# Quadrupolar relaxation in extreme narrowing

## Result and premises

A nucleus of spin $I\ge 1$ in a molecule that tumbles in an isotropic fluid relaxes through the coupling of its quadrupole moment to the electric field gradient. In extreme narrowing, $|\omega_0|\tau\ll1$, the longitudinal and the transverse magnetisation each relax as a single exponential, with the same rate:

$$\frac1{T_1}=\frac1{T_2}=C\tau,\qquad C=\frac{3\pi^2}{10}\,\frac{2I+3}{I^2(2I-1)}\,\chi^2\left(1+\frac{\eta^2}{3}\right).\tag{1}$$

For $I=1$ both relaxations are single exponentials at any value of $\omega_0\tau$, with

$$\frac1{T_1}=\frac{3\pi^2}{10}\chi^2\left(1+\frac{\eta^2}{3}\right)\left[j(\omega_0)+4j(2\omega_0)\right],\tag{2}$$

$$\frac1{T_2}=\frac{3\pi^2}{20}\chi^2\left(1+\frac{\eta^2}{3}\right)\left[3j(0)+5j(\omega_0)+2j(2\omega_0)\right],\tag{3}$$

where $j(\omega)=\tau/(1+\omega^2\tau^2)$. All three equations rest on the following conventions and premises.

1. Spin operators are dimensionless, and Hamiltonians are in units of angular frequency. The static field $B_0$ lies along the laboratory axis $z$. The Zeeman Hamiltonian is $\omega_0I_z$, with $\omega_0=-\gamma B_0$ and $\gamma$ the gyromagnetic ratio.
2. The field gradient is the traceless tensor of second derivatives of the electrostatic potential at the nucleus. Its principal values are ordered as $|V_{ZZ}|\ge|V_{YY}|\ge|V_{XX}|$, and $V_{ZZ}=eq$. The asymmetry $\eta=(V_{XX}-V_{YY})/V_{ZZ}$ lies between 0 and 1. With the nuclear quadrupole moment $Q$, the coupling constant is $\chi=e^2qQ/h$, in hertz.
3. The tensor is fixed in the molecule. The orientation of the molecule is a classical variable that undergoes isotropic rotational diffusion with coefficient $D_r$, and $\tau=1/(6D_r)$.
4. The coupling is weak, $2\pi|\chi|\tau\ll1$, and is treated by the second-order (Bloch–Wangsness–Redfield) master equation. The temperature $T$ is high, $\hbar|\omega_0|\ll k_BT$, and the equation acts on the deviation $\delta\rho=\rho-\rho_{\rm eq}$ of the density operator from equilibrium.
5. No other relaxation mechanism acts.

## Problem 1. The coupling in spherical form

In the principal frame the quadrupolar Hamiltonian is

$$H_Q=\frac{eQ}{2I(2I-1)\hbar}\left(V_{XX}I_X^2+V_{YY}I_Y^2+V_{ZZ}I_Z^2\right).$$

With $\Lambda=I(I+1)$ and $I_\pm=I_x\pm iI_y$, define the rank-2 tensor operators

$$S_0=\frac{3I_z^2-\Lambda}{\sqrt6},\qquad S_{\pm1}=\mp\tfrac12\left(I_zI_\pm+I_\pm I_z\right),\qquad S_{\pm2}=\tfrac12I_\pm^2 .$$

They obey $S_m^\dagger=(-1)^mS_{-m}$ and

$$[I_z,S_m]=mS_m,\qquad [I_+,S_m]=\sqrt{6-m(m+1)}\;S_{m+1}.\tag{4}$$

Show that in the laboratory frame

$$H_Q(t)=A\sum_{m=-2}^{2}F_m(t)\,S_m,\qquad A=\frac{\pi\chi}{2I(2I-1)},\tag{5}$$

with coefficients that depend on the orientation and satisfy $\sum_m|F_m|^2=6(1+\eta^2/3)$.

**Solution.** The vanishing trace and the definition of $\eta$ give $V_{XX}=-\tfrac12(1-\eta)V_{ZZ}$ and $V_{YY}=-\tfrac12(1+\eta)V_{ZZ}$. Inserting these values, together with $I_X^2+I_Y^2=\Lambda-I_Z^2$ and $eQV_{ZZ}/\hbar=2\pi\chi$, gives

$$H_Q=A\left[3I_Z^2-\Lambda+\eta\left(I_X^2-I_Y^2\right)\right].$$

When the principal axes coincide with the laboratory axes, $I_X^2-I_Y^2=S_2+S_{-2}$. Then $H_Q=A\sum_kf_kS_k$, with $f_0=\sqrt6$, $f_{\pm1}=0$ and $f_{\pm2}=\eta$.

A rotation of the molecule to the orientation $\Omega$ turns $S_k$ into $\sum_m\mathcal D_{mk}(\Omega)S_m$, where $\mathcal D$ is the Wigner matrix of rank 2. This gives (5) with

$$F_m=\sum_k\mathcal D_{mk}(\Omega)\,f_k .$$

The Wigner matrix is unitary, so $\sum_m|F_m|^2=\sum_k|f_k|^2=6+2\eta^2$ at every orientation.

## Problem 2. The correlation function

Show that for a time lag $s\ge0$ the ensemble average, written with a bar, is

$$\overline{F_m(t)F_{m'}^*(t-s)}=\delta_{mm'}\,\frac65\left(1+\frac{\eta^2}{3}\right)e^{-s/\tau}.\tag{6}$$

**Solution.** The probability density $P$ of orientations obeys $\partial P/\partial t=-D_rL^2P$, where $L$ is the dimensionless generator of rotations of the molecule. The Wigner functions of rank $l$ are eigenfunctions of $L^2$ with eigenvalue $l(l+1)$, which is 6 for $l=2$. For molecules that had the orientation $\Omega'$ at time $t-s$, the mean of $\mathcal D_{mk}$ at time $t$ is therefore $e^{-6D_rs}\mathcal D_{mk}(\Omega')$. This identifies $\tau=1/(6D_r)$ as the correlation time of rank 2.

The earlier orientation $\Omega'$ is uniformly distributed, and the orthogonality relation of the Wigner functions reads

$$\overline{\mathcal D_{mk}\mathcal D_{m'k'}^*}=\tfrac15\,\delta_{mm'}\delta_{kk'} .$$

The correlation function is thus $\tfrac15\delta_{mm'}e^{-s/\tau}\sum_k|f_k|^2$, and the sum found in Problem 1 turns it into (6).

## Problem 3. The relaxation superoperator

Write $j_m=j(m\omega_0)$ and $K=\tfrac65A^2(1+\eta^2/3)$. Show that in the frame rotating at $\omega_0$

$$\frac{d\,\delta\rho}{dt}=-\Gamma\,\delta\rho-i[H_s,\delta\rho],\tag{7}$$

where, for any spin operator $O$,

$$\Gamma O=K\sum_{m=-2}^{2}j_m\,[S_m^\dagger,[S_m,O]],\qquad H_s=K\omega_0\tau\sum_{m=1,2}m\,j_m\,[S_m,S_m^\dagger].\tag{8}$$

Show also that an eigenoperator of $\Gamma$ has an expectation value that relaxes exponentially under the first term of (7).

**Solution.** By (4), $e^{i\omega_0tI_z}S_me^{-i\omega_0tI_z}=e^{im\omega_0t}S_m$. The coupling in the rotating frame is therefore $\tilde H(t)=A\sum_mF_m(t)e^{im\omega_0t}S_m$. The master equation of premise 4 is

$$\frac{d\,\delta\rho}{dt}=-\int_0^\infty ds\;\overline{[\tilde H(t),[\tilde H(t-s),\delta\rho(t)]]}.$$

Since $\tilde H(t-s)$ is Hermitian, it may be replaced by its adjoint, which contains $F_{m'}^*(t-s)$ and $S_{m'}^\dagger$. The Kronecker delta in (6) removes the terms with $m'\ne m$, and the phase factors of the others combine to $e^{im\omega_0s}$. The integral over the lag is

$$\int_0^\infty e^{-s/\tau}e^{im\omega_0s}\,ds=\frac{\tau}{1-im\omega_0\tau}=j_m\,(1+im\omega_0\tau).$$

Hence

$$\frac{d\,\delta\rho}{dt}=-K\sum_mj_m\,(1+im\omega_0\tau)\,[S_m,[S_m^\dagger,\delta\rho]].$$

Changing $m$ to $-m$ exchanges $S_m$ and $S_m^\dagger$ in the double commutator. The real part of the coefficient is even in $m$ and gives $\Gamma$. The imaginary part is odd in $m$, so it produces the differences

$$[S_m,[S_m^\dagger,\delta\rho]]-[S_m^\dagger,[S_m,\delta\rho]]=[[S_m,S_m^\dagger],\delta\rho],$$

where the Jacobi identity has been used. These give $H_s$, which is Hermitian and diagonal in the eigenbasis of $I_z$, and so shifts the Zeeman levels.

The cyclic property of the trace gives ${\rm Tr}(O\,\Gamma\delta\rho)={\rm Tr}[(\Gamma O)\,\delta\rho]$. If $\Gamma O=rO$, the first term of (7) therefore yields

$$\frac{d\langle O\rangle}{dt}=-r\left(\langle O\rangle-\langle O\rangle_{\rm eq}\right).\tag{9}$$

For $O=I_z$ the eigenvalue is $1/T_1$, and for $O=I_+$ it is $1/T_2$.

## Problem 4. The spin factor

Define $r(O)={\rm Tr}(O^\dagger\,\Gamma O)/{\rm Tr}(O^\dagger O)$, which equals the eigenvalue when $O$ is an eigenoperator. Show that for every $I\ge1$

$$r(I_z)=\frac C5\,(j_1+4j_2),\qquad r(I_+)=\frac C{10}\,(3j_0+5j_1+2j_2),\tag{10}$$

with the constant $C$ of (1).

**Solution.** Moving the outer commutator across the trace gives

$${\rm Tr}(O^\dagger\,\Gamma O)=K\sum_mj_m\,{\rm Tr}\left([S_m,O]^\dagger[S_m,O]\right).$$

By (4), each commutator with $I_z$ or $I_+$ is a multiple of one tensor operator. The trace is invariant under rotations and the five $S_m$ transform irreducibly, so by Schur's lemma $N={\rm Tr}(S_m^\dagger S_m)$ is independent of $m$. It can be evaluated for $m=0$. The power sums over the eigenvalues $M=-I,\dots,I$ of $I_z$ are

$$\sum_MM^2=\frac{(2I+1)\Lambda}{3},\qquad\sum_MM^4=\frac{(2I+1)\Lambda(3\Lambda-1)}{15}.$$

They give

$$N=\frac16\sum_M(3M^2-\Lambda)^2=\frac{(2I+1)\Lambda(4\Lambda-3)}{30},\qquad\frac{N}{{\rm Tr}\,I_z^2}=\frac{(2I-1)(2I+3)}{10}.$$

For $O=I_z$ the term $m$ has the weight $m^2$, and the sum is $KN(2j_1+8j_2)$.

For $O=I_+$ the weights $6-m(m+1)$ are 4, 6, 6, 4, 0 for $m=-2,\dots,2$. The sum is $KN(6j_0+10j_1+4j_2)$, and the denominator is ${\rm Tr}(I_-I_+)=2\,{\rm Tr}\,I_z^2$.

Both quotients take the form (10), with

$$C=(2I-1)(2I+3)\,K=\frac65\,\frac{\pi^2\chi^2}{4I^2(2I-1)^2}\,(2I-1)(2I+3)\left(1+\frac{\eta^2}{3}\right).$$

Cancelling one factor $2I-1$ gives the constant of (1).

## Problem 5. Extreme narrowing

Show that, to lowest order in $\omega_0\tau$, the operators $I_z$ and $I_+$ are eigenoperators of $\Gamma$ for every $I\ge1$, and prove (1).

**Solution.** For $|m|\le2$,

$$0\le1-\frac{j_m}{\tau}=\frac{m^2\omega_0^2\tau^2}{1+m^2\omega_0^2\tau^2}\le4\omega_0^2\tau^2,\tag{11}$$

so to lowest order every $j_m$ equals $\tau$. The coefficients of $H_s$ in (8) carry an extra factor $\omega_0\tau$ compared with those of $\Gamma$, so $H_s$ drops out at this order. What remains is

$$\Gamma O=K\tau\sum_m[S_m^\dagger,[S_m,O]].$$

A rotation mixes the $S_m$ by a unitary matrix and leaves this equally weighted sum unchanged. Hence $\Gamma$ commutes with all rotations of the spin.

By the addition rule for two angular momenta $I$, the operators of a spin $I$ decompose into irreducible tensors of ranks $0,1,\dots,2I$, each rank occurring once. Schur's lemma then requires $\Gamma$ to multiply all operators of one rank by the same number. The operators $I_z$, $I_+$ and $I_-$ span rank 1, so they are eigenoperators with a common eigenvalue.

Setting $j_m=\tau$ in either expression of (10) gives this eigenvalue as $C\tau$. By (9) both magnetisations relax as single exponentials with that rate, whatever the initial state. This proves (1). The rate does not contain $\omega_0$ and is thus independent of the static field.

## Problem 6. Spin 1 at any value of $\omega_0\tau$

Prove (2) and (3), and find the correlation time at which $T_1$ is shortest in a fixed field.

**Solution.** Collect the terms $\pm m$ of (8) by writing $\Gamma=K(j_0G_0+j_1G_1+j_2G_2)$, where $G_0O=[S_0,[S_0,O]]$ and, for $m=1,2$,

$$G_mO=[S_m^\dagger,[S_m,O]]+[S_m,[S_m^\dagger,O]].$$

In the basis $|M\rangle$ with $M=1,0,-1$,

$$S_0=\frac{{\rm diag}(1,-2,1)}{\sqrt6},\qquad S_1=\frac{|0\rangle\langle-1|-|1\rangle\langle0|}{\sqrt2},\qquad S_2=|1\rangle\langle-1|.$$

These matrices give $[S_1,S_1^\dagger]=\tfrac12I_z$ and $[S_2,S_2^\dagger]=I_z$. Equation (4) gives $G_mI_z=2m[S_m,S_m^\dagger]$, so

$$G_0I_z=0,\qquad G_1I_z=I_z,\qquad G_2I_z=4I_z .$$

Multiplying out the commutators with $I_+=\sqrt2\,(|1\rangle\langle0|+|0\rangle\langle-1|)$ gives

$$G_0I_+=\tfrac32I_+,\qquad G_1I_+=\tfrac52I_+,\qquad G_2I_+=I_+ .$$

Both operators are therefore eigenoperators of $\Gamma$ for arbitrary $j_m$. The shift $H_s$ is proportional to $I_z$, so it changes the precession frequency and leaves both decay rates unchanged. For $I=1$ one has $K=C/5=\tfrac{3\pi^2}{10}\chi^2(1+\eta^2/3)$, and the eigenvalues are (2) and (3). With $j_m=\tau$ both reduce to $\tfrac{3\pi^2}{2}\chi^2(1+\eta^2/3)\tau$, which is (1) for $I=1$.

In a fixed field the rate (2) is proportional to $x/(1+x^2)+4x/(1+4x^2)$, with $x=|\omega_0|\tau$. Its derivative has the sign of $5-u-20u^2-32u^3$, where $u=x^2$. This polynomial decreases for $u>0$ and has one positive root, so $T_1$ has one minimum, at $x$ = 0.616. The coupling is weak there provided $2\pi|\chi|\ll|\omega_0|$.

The two relaxation times of a spin 1 follow the extreme-narrowing line $1/(C\tau)$ for $|\omega_0|\tau\ll1$ and then part: $T_1$ passes through its minimum at $|\omega_0|\tau$ = 0.616 and rises again, while $T_2$ keeps falling. The plot shows the times given by (1), (2) and (3), in units of $|\omega_0|/C$, as $\tau$ varies at fixed field, $\chi$ and $\eta$. The curves apply only as long as the coupling stays weak, $2\pi|\chi|\tau\ll1$.

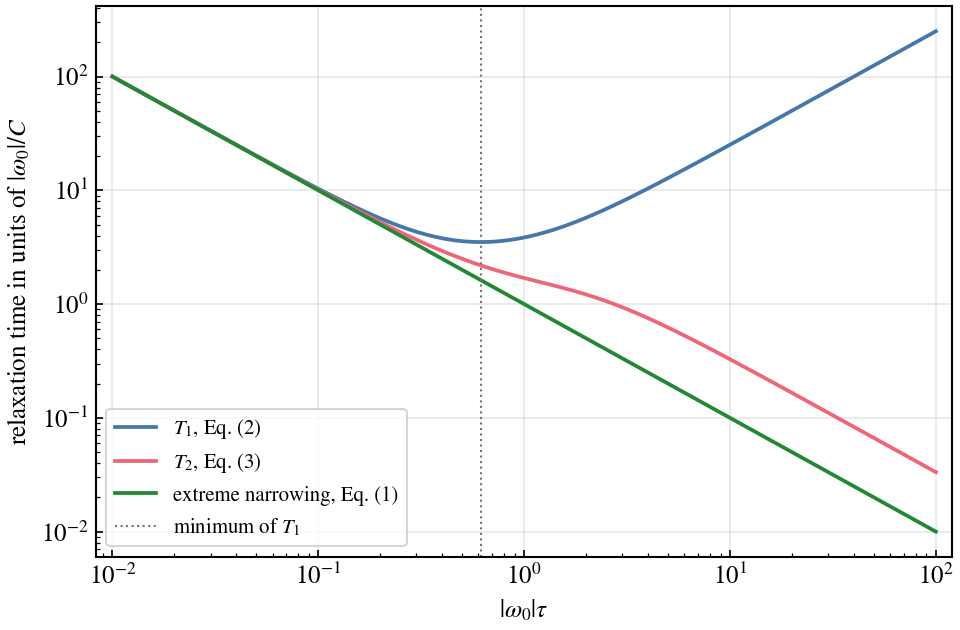

## Problem 7. Level populations of a spin 5/2

Show from the transition rates between the six Zeeman levels that in extreme narrowing a spin $I=5/2$ has

$$\frac1{T_1}=32\,K\tau=\frac{12\pi^2}{125}\,\chi^2\left(1+\frac{\eta^2}{3}\right)\tau .\tag{12}$$

**Solution.** Let $p_M=\langle M|\delta\rho|M\rangle$ be the deviation of a population from equilibrium. The diagonal elements of (7) are

$$\frac{dp_M}{dt}=\sum_mW_{M,M+m}\,(p_{M+m}-p_M),\qquad W_{M,M+m}=2Kj_m\,|\langle M+m|S_m|M\rangle|^2 .$$

The factor 2 arises because the terms $m$ and $-m$ of (8) each connect the same pair of levels. The rates are symmetric in the two levels, and therefore

$$\frac{d}{dt}\sum_MMp_M=\sum_Mv_Mp_M,\qquad v_M=\sum_mm\,W_{M,M+m}.$$

The squared matrix elements follow from $\langle M+1|I_+|M\rangle=\sqrt{\Lambda-M(M+1)}$ with $\Lambda=35/4$. The table lists them, together with the resulting $v_M$ for $j_m=\tau$.

| $M$ | $m=2$ | $m=1$ | $m=-1$ | $m=-2$ | $v_M/(K\tau)$ |
|---|---|---|---|---|---|
| $5/2$ | 0 | 0 | 20 | 10 | $-80$ |
| $3/2$ | 0 | 20 | 8 | 18 | $-48$ |
| $1/2$ | 10 | 8 | 0 | 18 | $-16$ |

Reversing the signs of $M$ and $m$ leaves the squared elements unchanged, so $v_{-M}=-v_M$. All six levels thus obey $v_M=-32\,K\tau M$, and $\sum_MMp_M$ decays at the single rate $32\,K\tau$. With $A=\pi\chi/20$ this is (12). It agrees with (1), whose spin factor $(2I+3)/[I^2(2I-1)]$ equals $8/25$ for $I=5/2$.

## Problem 8. Oxygen-17 in water

Take $I=5/2$ for $^{17}$O, a temperature of 300 K and a Larmor frequency $|\omega_0|/2\pi$ of 50 MHz. Model the water molecule as a sphere that rotates without slip in a continuous fluid. The assumed parameters of the model are a radius $a$ = 0.14 nm, a viscosity $\mu$ = 0.001 Pa s, a coupling constant $\chi$ = 8 MHz and an asymmetry $\eta$ = 0.9.

(a) Find $\tau$ and check the premises. (b) Find $T_1$, $T_2$ and the line width. (c) Find the correlation time implied by a made-up reading of $T_1$ = 7 ms, and its range if $\eta$ is unknown.

**Solution.** (a) For such a sphere the Stokes–Einstein–Debye relation gives $D_r=k_BT/(8\pi\mu a^3)$, so

$$\tau=\frac{4\pi\mu a^3}{3k_BT}.$$

The assumed parameters yield $\tau$ = 2.78 ps. The three quantities required to be small are

- weak coupling: $2\pi\chi\tau$ = 1.4 × 10⁻⁴;
- high temperature: $\hbar|\omega_0|/k_BT$ = 8.0 × 10⁻⁶;
- extreme narrowing: $|\omega_0|\tau$ = 8.7 × 10⁻⁴.

Each is below $10^{-3}$. By (11), every $j_m$ differs from $\tau$ by a fraction of at most 3.0 × 10⁻⁶. Equation (1) therefore applies, in the form (12).

(b) The asymmetry factor is $1+\eta^2/3$ = 1.27, and $C$ = 7.70 × 10¹³ s$^{-2}$. The common rate is $C\tau$ = 214 s$^{-1}$, so the model has $T_1=T_2$ = 4.68 ms.

The absorption line is the cosine transform of the transverse decay $e^{-t/T_2}$. At a frequency offset $\Delta\nu$ it is proportional to $1/[1+(2\pi\Delta\nu\,T_2)^2]$. Its full width at half height is $1/(\pi T_2)$ = 68.0 Hz. At fixed $a$, $\chi$ and $\eta$, the width is proportional to $\mu/T$ as long as premises 1–5 hold and $|\omega_0|\tau\ll1$.

(c) Inverting (1) gives $\tau=1/(CT_1)$, which is 1.86 ps for the assumed $\chi$ and $\eta$. A relaxation time fixes the product $\chi^2(1+\eta^2/3)\tau$, and the asymmetry factor lies between 1 and $4/3$. With the assumed $\chi$ and an unknown asymmetry, the reading therefore confines the correlation time of the model water molecule to the range from 1.77 ps, for $\eta=1$, to 2.36 ps, for $\eta=0$.